# Incomplete removal and the loss of kinetic selectivity

In a cyclic etch of two materials, the selectivity at short dose depends on how fast each surface is modified. At saturation the rates drop out and the ratio of modified thicknesses remains. This page derives that result assuming that the removal step clears all modified material, drops the assumption, and evaluates the correction for a model of Cl₂ dosing of Ge and Si.

## Premises and conventions

A cycle is a dose of duration $t$ followed by a removal step. The materials $i=1,2$ are labelled so that their modification rate constants obey $k_1>k_2$. We omit the index where a formula holds for either.

1. A fraction $\theta$ of the surface carries a modified layer of fixed thickness $d$. During the dose, $\mathrm d\theta/\mathrm dt=k(1-\theta)$ with constant $k$.
2. Nothing is etched during the dose, and $\theta$ does not change between steps.
3. The removal step leaves unmodified material in place. A cleared patch is fresh surface with the same $k$ and $d$.
4. **Complete removal:** the removal step clears the whole modified area.

The selectivity is $S=E_1/E_2$, where $E_i$ is the mean thickness etched per cycle. Premises 1–3 hold throughout; premise 4 is the one under examination.

## Where complete removal enters

Integrating premise 1 from an initial coverage $\theta_{\rm start}$ gives

$$\theta_{\rm end}=\theta_{\rm start}+(1-\theta_{\rm start})f,\qquad f=1-e^{-kt}. \tag{1}$$

Premise 4 is now used twice. It makes each dose start on a bare surface, so that $\theta_{\rm end}=f$. It also equates the etched thickness with the modified thickness, so that $E=d\,\theta_{\rm end}$. Together these give

$$S_0(t)=\frac{d_1f_1}{d_2f_2}=\frac{d_1(1-e^{-k_1t})}{d_2(1-e^{-k_2t})}. \tag{2}$$

The logarithmic derivative of $f$ with respect to $t$ is $k/(e^{kt}-1)$. It decreases with $k$, because $(e^{kt}-1)/k=t+kt^2/2+\dots$ increases with $k$ term by term. Hence $S_0$ falls monotonically from $d_1k_1/(d_2k_2)$ at short dose to $d_1/d_2$ at saturation.

## Dropping the assumption

Let the removal step leave a fixed fraction $\varepsilon$ of the modified area, with $0\le\varepsilon<1$ independent of coverage. Both uses of premise 4 change. If $\theta_n$ is the coverage at the end of dose $n$, that cycle etches $d(1-\varepsilon)\theta_n$ and the next dose starts from $\varepsilon\theta_n$. Equation (1) becomes

$$\theta_{n+1}=f+q\,\theta_n,\qquad q=\varepsilon(1-f).$$

For an initially bare surface, $\theta_0=0$, the geometric sum gives

$$\theta_n=\frac{f\,(1-q^n)}{1-q}.$$

The etch per cycle therefore approaches a steady value, with a relative shortfall $q^n\le\varepsilon^n$ in cycle $n$. From here on, $E$ and $S$ refer to this steady cycle. Using $1-q=(1-\varepsilon)+\varepsilon f$,

$$E=\frac{d(1-\varepsilon)f}{1-q}=\frac{d\,f}{1+rf},\qquad r=\frac{\varepsilon}{1-\varepsilon}. \tag{3}$$

The parameter $r$ is the ratio of modified area left behind to modified area cleared.

Equation (3) expresses a balance: in the steady cycle, the area cleared equals the area newly modified. The residue covers a fraction $rf/(1+rf)$ at the start of each dose, so the dose acts on the remaining fraction $1/(1+rf)$.

## The first correction

Dividing equation (3) for material 1 by the same equation for material 2 gives

$$S=S_0\,\frac{1+r_2f_2}{1+r_1f_1}. \tag{4}$$

Define the relative correction $\delta=S/S_0-1$. To first order in $r_1$ and $r_2$ it is

$$\boxed{\delta^{(1)}=r_2\,(1-e^{-k_2t})-r_1\,(1-e^{-k_1t})} \tag{5}$$

and equation (4) gives the full value as $\delta=\delta^{(1)}/(1+r_1f_1)$. The first-order result thus has the right sign and overstates the magnitude by the fraction $r_1f_1$, which is at most $r_1$. Since $0\le f_i\le1$, it also follows that $|\delta|\le\max(r_1,r_2)$ at every dose.

**The short-dose limit is unchanged.** As $t\to0$, the blocked fraction vanishes and $E/t\to d\,k$ for any $\varepsilon<1$. The selectivity still starts at $d_1k_1/(d_2k_2)$.

**The saturation limit shifts.** As $t\to\infty$, $E\to d(1-\varepsilon)$, so

$$S(\infty)=\frac{d_1(1-\varepsilon_1)}{d_2(1-\varepsilon_2)}.$$

The rate constants are still absent. Kinetic selectivity is lost as before, but unequal residues add a selectivity that belongs to the removal step.

**The correction can change sign.** For $r_1>0$, $\delta$ has the sign of $r_2/r_1-f_1/f_2$, and $f_1/f_2$ falls monotonically from $k_1/k_2$ to 1. If

$$1<\frac{r_2}{r_1}<\frac{k_1}{k_2}, \tag{6}$$

then $\delta$ is negative at short dose, crosses zero once and is positive afterwards. Setting the derivative of equation (5) to zero locates the minimum of $\delta^{(1)}$ at

$$t_{\rm m}=\frac{\ln[r_1k_1/(r_2k_2)]}{k_1-k_2}.$$

## Does the fall remain monotonic?

Differentiating equation (3) gives $\mathrm d\ln E/\mathrm dt=1/G$, where

$$G=\frac{\sinh kt}{k}+c\,\frac{\cosh kt-1}{k^2},\qquad c=(1+2r)k.$$

The power series of $\sinh(kt)/k$ and $(\cosh kt-1)/k^2$ show that both increase with $k$. If $c_1\ge c_2$, then $G_1>G_2$ for all $t>0$, and $\mathrm d\ln S/\mathrm dt=1/G_1-1/G_2$ is negative.

At short dose, $G=t+ct^2/2+\dots$, so the initial slope of $\ln S$ is $(c_2-c_1)/2$. At long dose, $G$ grows as $(1+r)e^{kt}/k$, so $G_1$ eventually exceeds $G_2$. If $c_2>c_1$, the selectivity therefore rises first and falls later. The fall is monotonic if and only if

$$(1+2r_1)\,k_1\ge(1+2r_2)\,k_2. \tag{7}$$

## Size of the correction for Cl₂ on Ge and Si

Material 1 is a model Ge surface and material 2 a model Si surface. All surface parameters below are assumed, so the results belong to the model and are not measured properties of either solid.

The dose is ideal Cl₂ gas of molecular mass $m$ = 70.9 amu at $p$ = 0.01 Pa and $T$ = 300 K. The Hertz–Knudsen formula gives the incident flux $\Gamma=p/\sqrt{2\pi mk_{\rm B}T}$ = 1.81 × 10¹⁶ cm⁻² s⁻¹.

A molecule sticks with probability $s$ on unmodified area, supplying two Cl atoms, and does not stick on modified area. For both surfaces we assume a saturated layer of $N$ = 6 × 10¹⁴ Cl atoms per cm². The atom balance $N\,\mathrm d\theta/\mathrm dt=2s\Gamma(1-\theta)$ then gives $k=2s\Gamma/N$.

Removal is by Ar⁺ ions with an assumed fluence $\Phi$ = 10¹⁶ cm⁻² per cycle. With a removal cross-section $\sigma$, the coverage obeys $\mathrm d\theta/\mathrm d\Phi=-\sigma\theta$, so $\varepsilon=e^{-\sigma\Phi}$.

| Quantity | Model Ge | Model Si |
|---|---|---|
| $d$ (nm), assumed | 0.15 | 0.14 |
| $s$, assumed | 0.2 | 0.02 |
| $\sigma$ (cm²), assumed | 3 × 10⁻¹⁶ | 2 × 10⁻¹⁶ |
| $k$ (s⁻¹) | 12.0 | 1.20 |
| $\varepsilon$ | 0.0498 | 0.135 |
| $r$ | 0.0524 | 0.157 |

By the third cycle, the etch per cycle on either surface falls short of its steady value by at most $\varepsilon_2^3$ = 0.25 %. Equations (2), (4) and (5) give the steady results:

| Dose $t$ (s) | $S_0$ | $S$ | $\delta^{(1)}$ (%) | $\delta$ (%) |
|---|---|---|---|---|
| $\to0$ | 10.7 | 10.7 | 0 | 0 |
| 0.02 | 9.64 | 9.57 | -0.75 | -0.74 |
| 0.1 | 6.61 | 6.49 | -1.89 | -1.83 |
| 0.5 | 2.36 | 2.40 | 1.85 | 1.76 |
| 2 | 1.18 | 1.28 | 9.00 | 8.56 |
| $\to\infty$ | 1.07 | 1.18 | 10.41 | 9.89 |

Here $r_2/r_1$ = 2.99 and $k_1/k_2$ = 10, so condition (6) is met. The first-order correction reaches its minimum of −1.9 % at $t_{\rm m}$ = 0.111 s and passes through zero at 0.331 s. At that zero both surfaces start the dose with the same blocked fraction, and $S=S_0$ although removal is incomplete on both.

The first-order correction $\delta^{(1)}$ is compared with the full correction $\delta$ in the plot, as functions of the dose $t$ for the model Ge and Si surfaces at fixed $p$ = 0.01 Pa and $\Phi$ = 10¹⁶ cm⁻². Both curves dip below zero at short dose, change sign together at 0.331 s and level off at saturation, $\delta^{(1)}$ at 10.4 % and $\delta$ at 9.9 %. They stay close throughout, because the first-order result overstates the magnitude by a fraction of at most $r_1$ = 0.0524.

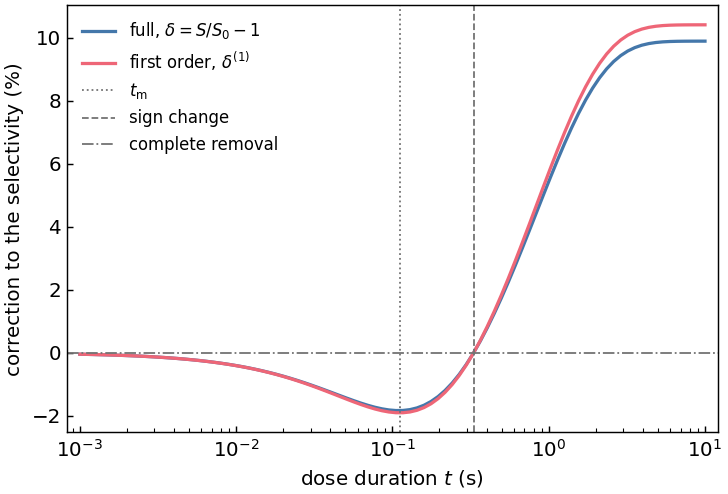

Condition (7) is also met, with $c_1$ = 13.3 s⁻¹ and $c_2$ = 1.58 s⁻¹. With the other parameters fixed, the residue $\varepsilon_2$ on the model Si would have to exceed 0.834 for a maximum to appear.

In this model the selectivity therefore still falls monotonically, by an overall factor of 9.10 instead of 10, and its saturated value is 9.9 % higher than with complete removal. Because $|\delta|\le r_2=1/(e^{\sigma_2\Phi}-1)$, a fluence $\Phi\ge\sigma_2^{-1}\ln(1+1/\Delta)$ suffices to keep $|\delta|$ within a tolerance $\Delta$ at every dose. For $\Delta$ = 1 %, that fluence is 2.31 × 10¹⁶ cm⁻².